## Problem

Two nickel sites A and B of a NiO magnetic supercell are modelled as spins $S_A=S_B=1$ coupled by

$$H=E_c-2J\,\mathbf S_A\cdot\mathbf S_B ,$$

with spins in units of $\hbar$. Positive $J$ favours parallel spins. Each site carries two electrons in two orbitals; the four orbitals $a_1,a_2,b_1,b_2$ are orthonormal. The high-spin (HS) and broken-symmetry (BS, or Néel) determinants are

$$|\mathrm{HS}\rangle=|a_1\,a_2\,b_1\,b_2|,\qquad |\mathrm{BS}\rangle=|a_1\,a_2\,\bar b_1\,\bar b_2| ,$$

where a bar marks spin down. The energy difference set for the exercise is $E_{BS}-E_{HS}=$ −80 meV.

1. Find the spectrum, and the spin content of the BS determinant.
2. Find $J$ and compare with the general mapping.
3. Extract $J$ when the pair sits among other spins in a supercell.

## Solution

### 1. Spectrum and spin content

Write $|m_A,m_B\rangle$ for the local spin projections. Then $|\mathrm{HS}\rangle=|1,1\rangle$ and $|\mathrm{BS}\rangle=|1,-1\rangle$. The BS determinant has total projection $M=0$. In the basis $|1,-1\rangle,\ |0,0\rangle,\ |-1,1\rangle$,

$$\mathbf S_A\cdot\mathbf S_B=\begin{pmatrix}-1&1&0\\1&0&1\\0&1&-1\end{pmatrix}.$$

Its normalised eigenvectors are

- $(1,2,1)/\sqrt6$, eigenvalue $1$, total spin $S=2$;
- $(1,0,-1)/\sqrt2$, eigenvalue $-1$, total spin $S=1$;
- $(1,-1,1)/\sqrt3$, eigenvalue $-2$, total spin $S=0$.

The squared first components are the weights $w_S$ of the spin states in $|\mathrm{BS}\rangle$.

| $S$ | $w_S$ | $E(S)-E_c$ |
|---|---|---|
| 2 | $1/6$ | $-2J$ |
| 1 | $1/2$ | $2J$ |
| 0 | $1/3$ | $4J$ |

Hence

$$\langle S^2\rangle_{BS}=\tfrac16\cdot6+\tfrac12\cdot2+\tfrac13\cdot0=2,$$

$$E_{BS}-E_c=\tfrac16(-2J)+\tfrac12(2J)+\tfrac13(4J)=2J .$$

The BS determinant is a mixture of three spin states. Its energy coincides with that of the triplet, not with that of the singlet.

### 2. Exchange constant and general mapping

The HS determinant is an eigenstate with $E_{HS}-E_c=-2J$. Therefore

$$E_{BS}-E_{HS}=4J,\qquad J=\frac{E_{BS}-E_{HS}}{4}.$$

The given difference yields $J=$ −20 meV. Relative to the quintet, the triplet lies at $4J=$ −80 meV and the singlet at $6J=$ −120 meV. Treating the BS energy as the singlet energy would give $(E_{BS}-E_{HS})/6=$ −13.3 meV, which is two thirds of the correct $J$.

The plot below shows the energies of the BS determinant and of the singlet, both relative to the HS state, against $J$ for $S_A=S_B=1$. The horizontal line at the given difference of −80 meV meets the BS line at $J=$ −20 meV, but the steeper singlet line already at −13.3 meV. Taking the BS energy for the singlet energy therefore makes the coupling look too weak.

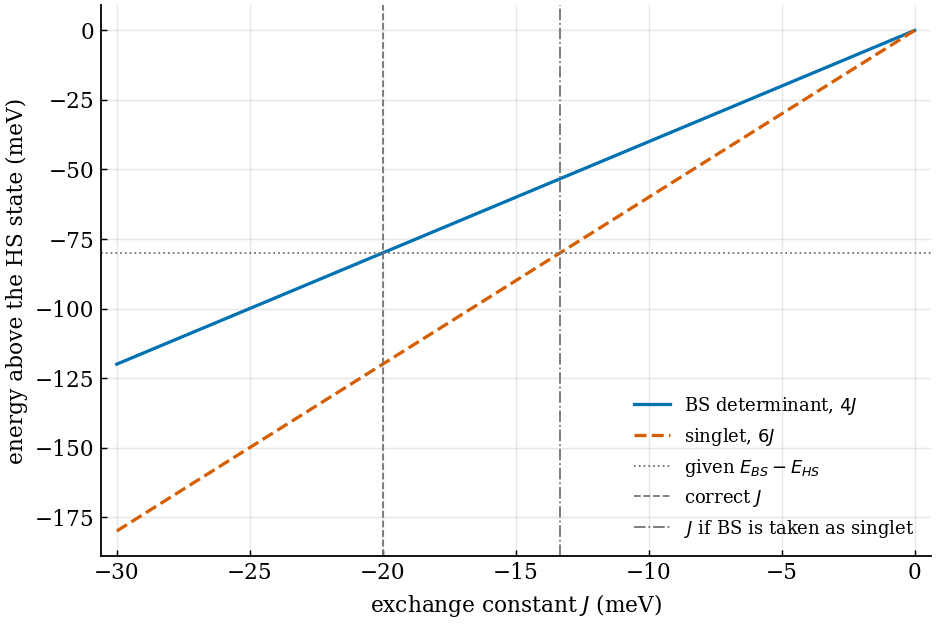

**General spins.** Take $|\mathrm{BS}\rangle=|S_A,-S_B\rangle$. The ladder terms of $\mathbf S_A\cdot\mathbf S_B$ give zero or a state orthogonal to it, so $\langle\mathbf S_A\cdot\mathbf S_B\rangle_{BS}=-S_AS_B$. With $S^2=\mathbf S_A^2+\mathbf S_B^2+2\,\mathbf S_A\cdot\mathbf S_B$,

$$\langle S^2\rangle_{BS}=(S_A-S_B)^2+S_A+S_B .$$

The weights are squared Clebsch–Gordan coefficients:

$$w_S=\frac{(2S+1)\,(2S_A)!\,(2S_B)!}{(S_A+S_B+S+1)!\,(S_A+S_B-S)!}.$$

The energies $E_{BS}-E_c=2JS_AS_B$ and $E_{HS}-E_c=-2JS_AS_B$ give

$$\boxed{J=\frac{E_{BS}-E_{HS}}{4S_AS_B}}$$

For equal spins $S_{\max}=2S_A$, and the denominator is $S_{\max}^2$. Setting $S_A=S_B=1$ reproduces $\langle S^2\rangle_{BS}=2$, the three weights in the table and the denominator 4.

### 3. The pair inside a supercell

Take a $2\times2\times2$ cubic supercell of rock-salt NiO. The compiled lattice constant $a=$ 4.171 Å (Liu 2019) gives an edge $2a=$ 8.342 Å. Place B at $(a,0,0)$ from A. The periodic image of B at $(-a,0,0)$ is equally close, so each cell contains $n=2$ A–B bonds. Couplings beyond the distance $a$ are set to zero in the model.

Let all spins be 1 and collinear, and hold all except A and B fixed. With $\sigma,\tau=\pm1$ for the directions of A and B, the energy per cell of the product state is

$$E(\sigma,\tau)=C+h_A\sigma+h_B\tau-2nJ\sigma\tau ,$$

where $h_A$ and $h_B$ collect the couplings to the fixed spins. One flip gives $E_{\uparrow\downarrow}-E_{\uparrow\uparrow}=4nJ-2h_B$, which still contains $h_B$. Four energies remove both fields:

$$J=\frac{E_{\uparrow\downarrow}+E_{\downarrow\uparrow}-E_{\uparrow\uparrow}-E_{\downarrow\downarrow}}{8n}.$$

The energies set for the exercise, relative to $E_{\uparrow\uparrow}$, are:

| State | Energy (meV) |
|---|---|
| $\uparrow\downarrow$ | −130 |
| $\downarrow\uparrow$ | −150 |
| $\downarrow\downarrow$ | 40 |

They give $J=$ −20 meV, equal to the result of part 2. The single difference divided by $4n$ would give −16.25 meV; the discrepancy is $-h_B/(2n)$. For an isolated pair, $h_A=h_B=0$ and $n=1$, and the four-energy formula reduces to $J=(E_{BS}-E_{HS})/4$.